\section*{Dissolution rate and life of a pad at the cathode side of a solder joint}

\subsection*{Premises and sign convention}

I treat the solder as a uniform layer of thickness $L$ between two flat contacts. The pad is at $x=0$ and is the cathode contact; the anode contact is at $x=L$. The $x$ axis points along the electron flow, so the conventional current density has the component $-j$ with $j>0$. My premises are these.

\begin{enumerate}
\item Temperature $T$, solder resistivity $\rho$, current density $j$ and solute diffusivity $D$ are uniform and constant.
\item Pad atoms dissolved in the solder form a dilute ideal solution with number density $c(x,t)$. Their effective charge is $-Z^*e$ with $Z^*>0$, which includes the momentum transfer from the electrons.
\item The solder touching the pad stays saturated, $c(0)=c_s$, as long as pad material is left.
\item Solute leaves solution at the contacts alone.
\item The amount of solder per area and its density are conserved. The layer therefore keeps its thickness $L$ while the pad thins, and I measure $x$ in the frame of the solder.
\end{enumerate}

\subsection*{Drift velocity}

The field component is $E_x=-\rho j$, so the force on a solute atom is
\begin{equation}
f=(-Z^*e)(-\rho j)=Z^*e\rho j ,
\label{force}
\end{equation}
which points from the pad to the anode. With mobility $M$, defined as velocity per force, the flux along $x$ is
\begin{equation}
J=-D\frac{\partial c}{\partial x}+Mfc .
\end{equation}
To fix $M$, I consider a conservative force $f$ of the same size between impermeable walls. Equilibrium then requires $J=0$ and the Boltzmann profile $c\propto e^{fx/kT}$, for which $\partial c/\partial x=fc/kT$. Hence
\begin{equation}
0=-\frac{Df}{kT}\,c+Mfc
\quad\Longrightarrow\quad
M=\frac{D}{kT}.
\end{equation}
I take the solute to respond to the effective force \eqref{force} with this same mobility. The drift velocity and the flux are then
\begin{equation}
v=\frac{DZ^*e\rho j}{kT},\qquad
J=-D\frac{\partial c}{\partial x}+vc .
\label{flux}
\end{equation}

\subsection*{Steady flux for any anode concentration}

Conservation of solute inside the layer reads $\partial c/\partial t=-\partial J/\partial x$. In the steady state $J$ is therefore the same at every $x$. I multiply \eqref{flux} by $-e^{-vx/D}/D$ and collect the terms in $c$:
\begin{equation}
\frac{d}{dx}\left(c\,e^{-vx/D}\right)=-\frac{J}{D}\,e^{-vx/D}.
\end{equation}
Let $c(L)=c_L$ with $0\le c_L\le c_s$, and define
\begin{equation}
P=\frac{vL}{D}=\frac{Z^*e\rho jL}{kT}.
\label{P}
\end{equation}
Integration from $0$ to $L$ gives
\begin{equation}
c_Le^{-P}-c_s=-\frac{J}{v}\left(1-e^{-P}\right),
\end{equation}
and therefore
\begin{equation}
J=v\,\frac{c_s-c_Le^{-P}}{1-e^{-P}} .
\label{general}
\end{equation}

Integrating from $0$ to $x$ instead gives the profile
\begin{equation}
c(x)=\frac{J}{v}+\left(c_s-\frac{J}{v}\right)e^{vx/D},
\qquad
c_s-\frac{J}{v}=-\frac{(c_s-c_L)e^{-P}}{1-e^{-P}}\le 0 .
\end{equation}
The concentration thus never rises along $x$. It stays between $c_L$ and $c_s$, so the interior is nowhere supersaturated, which is consistent with premise 4.

\subsection*{The two anodes}

\textbf{Saturated anode.} Here the anode contact holds the solution at $c_L=c_s$ and takes up whatever solute arrives in excess. The bracket $c_s-c_se^{-P}$ cancels the denominator of \eqref{general}, and
\begin{equation}
J_{\rm sat}=c_sv .
\label{sat}
\end{equation}
The profile is flat, $c=c_s$, and the flux is pure drift.

\textbf{Absorbing anode.} Here every arriving atom is removed, so $c_L=0$ and
\begin{equation}
J_{\rm abs}=\frac{c_sv}{1-e^{-vL/D}},\qquad
c(x)=c_s\,\frac{1-e^{-(P-vx/D)}}{1-e^{-P}} .
\label{abs}
\end{equation}
At the pad the drift part is still $c_sv$. The diffusive part is the difference of the two results,
\begin{equation}
J_{\rm abs}-J_{\rm sat}=\frac{c_sv}{e^{P}-1}>0 .
\end{equation}

Equation \eqref{general} is linear in $c_L$ with the negative slope $-v/(e^P-1)$. An anode that holds an intermediate concentration therefore gives a flux between \eqref{sat} and \eqref{abs}.

I check the limits of \eqref{abs}. For $P\to0$, $1-e^{-P}\to P$, and
\begin{equation}
J_{\rm abs}\to\frac{Dc_s}{L},
\label{zero}
\end{equation}
which is Fick's law for a linear profile, whereas $J_{\rm sat}\to0$. For $P\to\infty$ the ratio $J_{\rm abs}/J_{\rm sat}$ tends to 1: drift carries the flux and the anode condition drops out. In between, I write $J_{\rm abs}=(Dc_s/L)\,P/(1-e^{-P})$ and differentiate:
\begin{equation}
\frac{d}{dP}\,\frac{P}{1-e^{-P}}
=\frac{e^{-P}\left(e^{P}-1-P\right)}{(1-e^{-P})^2}>0\qquad(P>0).
\end{equation}
At fixed $D$, $c_s$ and $L$, more current therefore means faster dissolution with the absorbing anode too.

\subsection*{Pad life}

Let the pad have atomic density $N$ and initial thickness $h_0$. Each atom that enters the solder leaves the pad, so its thickness $h$ obeys
\begin{equation}
N\frac{dh}{dt}=-J .
\end{equation}
With the steady profile in place from $t=0$, $J$ is constant, and $h$ reaches zero at $t=Nh_0/J$. The two lives are
\begin{equation}
t_{\rm sat}=\frac{Nh_0}{c_sv}=\frac{Nh_0kT}{c_sDZ^*e\rho j},\qquad
t_{\rm abs}=\frac{Nh_0}{c_sv}\left(1-e^{-vL/D}\right).
\label{life}
\end{equation}
Their ratio $t_{\rm abs}/t_{\rm sat}=1-e^{-P}$ contains neither $D$ nor $c_s$, by \eqref{P}.

To see how quickly a different starting profile settles, I write the deviation from the steady profile as $u=e^{vx/2D}w(x,t)$. It obeys $\partial u/\partial t=D\,\partial^2u/\partial x^2-v\,\partial u/\partial x$ and vanishes at both contacts. Substitution removes the first derivative:
\begin{equation}
\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial x^2}-\frac{v^2}{4D}\,w .
\end{equation}
The solutions are sums of $\sin(n\pi x/L)\,e^{-\lambda_nt}$ with $n=1,2,\dots$ and
\begin{equation}
\lambda_n=\frac{n^2\pi^2D}{L^2}+\frac{v^2}{4D}.
\end{equation}
The slowest deviation decays with the time constant $\tau=1/\lambda_1$, which I compare with the life below.

\subsection*{Numbers for a copper pad in a Sn-Ag-Cu joint}

I take a model joint at 150\,$^\circ$C, that is $T=$ 423.15 K. The operating conditions and dimensions are given; the transport parameters, the solubility and the pad's atomic density are assumed round values, so the lives are those of the model.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status\\
\hline
$j$ & 10⁸ A/m$^2$ & given\\
$L$ & 100 $\mu$m & given\\
$h_0$ & 10 $\mu$m & given\\
$D$ & 5 × 10⁻¹¹ m$^2$/s & assumed\\
$Z^*$ & 3 & assumed\\
$\rho$ & 2 × 10⁻⁷ $\Omega$\,m & assumed\\
$c_s$ & 3 × 10²⁴ m$^{-3}$ & assumed\\
$N$ & 8 × 10²⁸ m$^{-3}$ & assumed
\end{tabular}
\end{center}

Equation \eqref{flux} gives a drift velocity of 82.3 nm/s, and \eqref{P} gives $P=$ 0.165. Since $P<1$, diffusion over the layer matters, and the two anodes lead to clearly different results:

\begin{center}
\begin{tabular}{lll}
Anode & Flux (m$^{-2}$\,s$^{-1}$) & Pad life (h)\\
\hline
saturated & 2.47 × 10¹⁷ & 900\\
absorbing & 1.63 × 10¹⁸ & 137
\end{tabular}
\end{center}

The absorbing anode dissolves the pad 6.59 times as fast. Without current, \eqref{zero} gives a life of 148 h for the absorbing anode, so most of its flux in this model is already present at $j=0$. With the saturated anode the whole steady flux comes from the current.

The pad life with a saturated anode is compared with that for an absorbing anode as the current density $j$ varies, at 150\,$^\circ$C and with all other inputs held at their values in the first table. Well below $P=1$, which corresponds to $j=$ 6.08 × 10⁸ A/m$^2$, the absorbing anode gives a life close to its zero-current value, while the life with the saturated anode grows as $1/j$ towards low current. Well above $P=1$ the two curves merge, and the anode condition no longer matters.

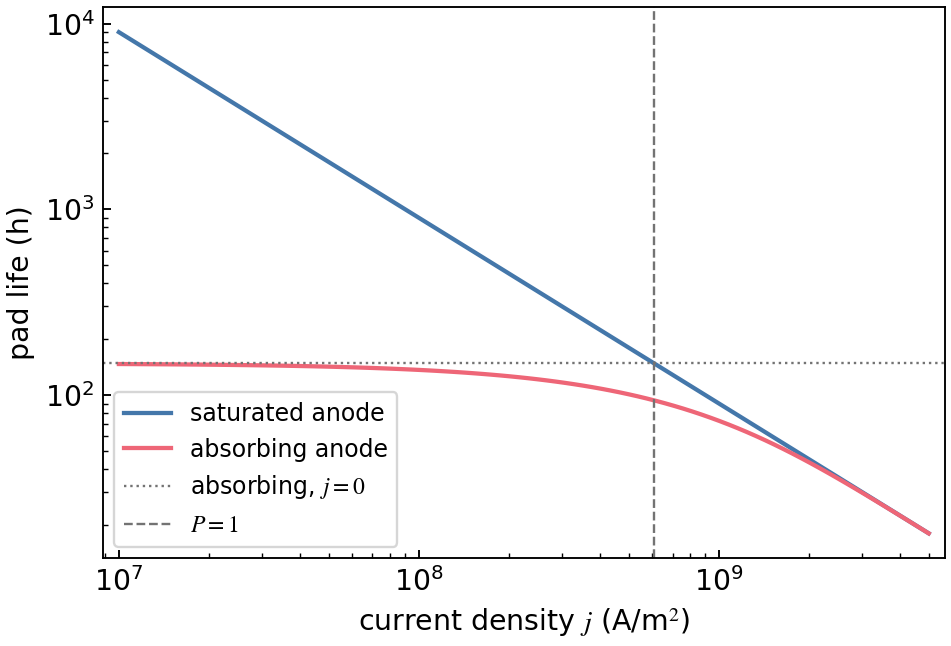

The settling time is $\tau=$ 20.3 s, a fraction 4.12 × 10⁻⁵ of the shorter life. For this model joint the pad therefore lasts 900 h with a saturated anode and 137 h with an absorbing one.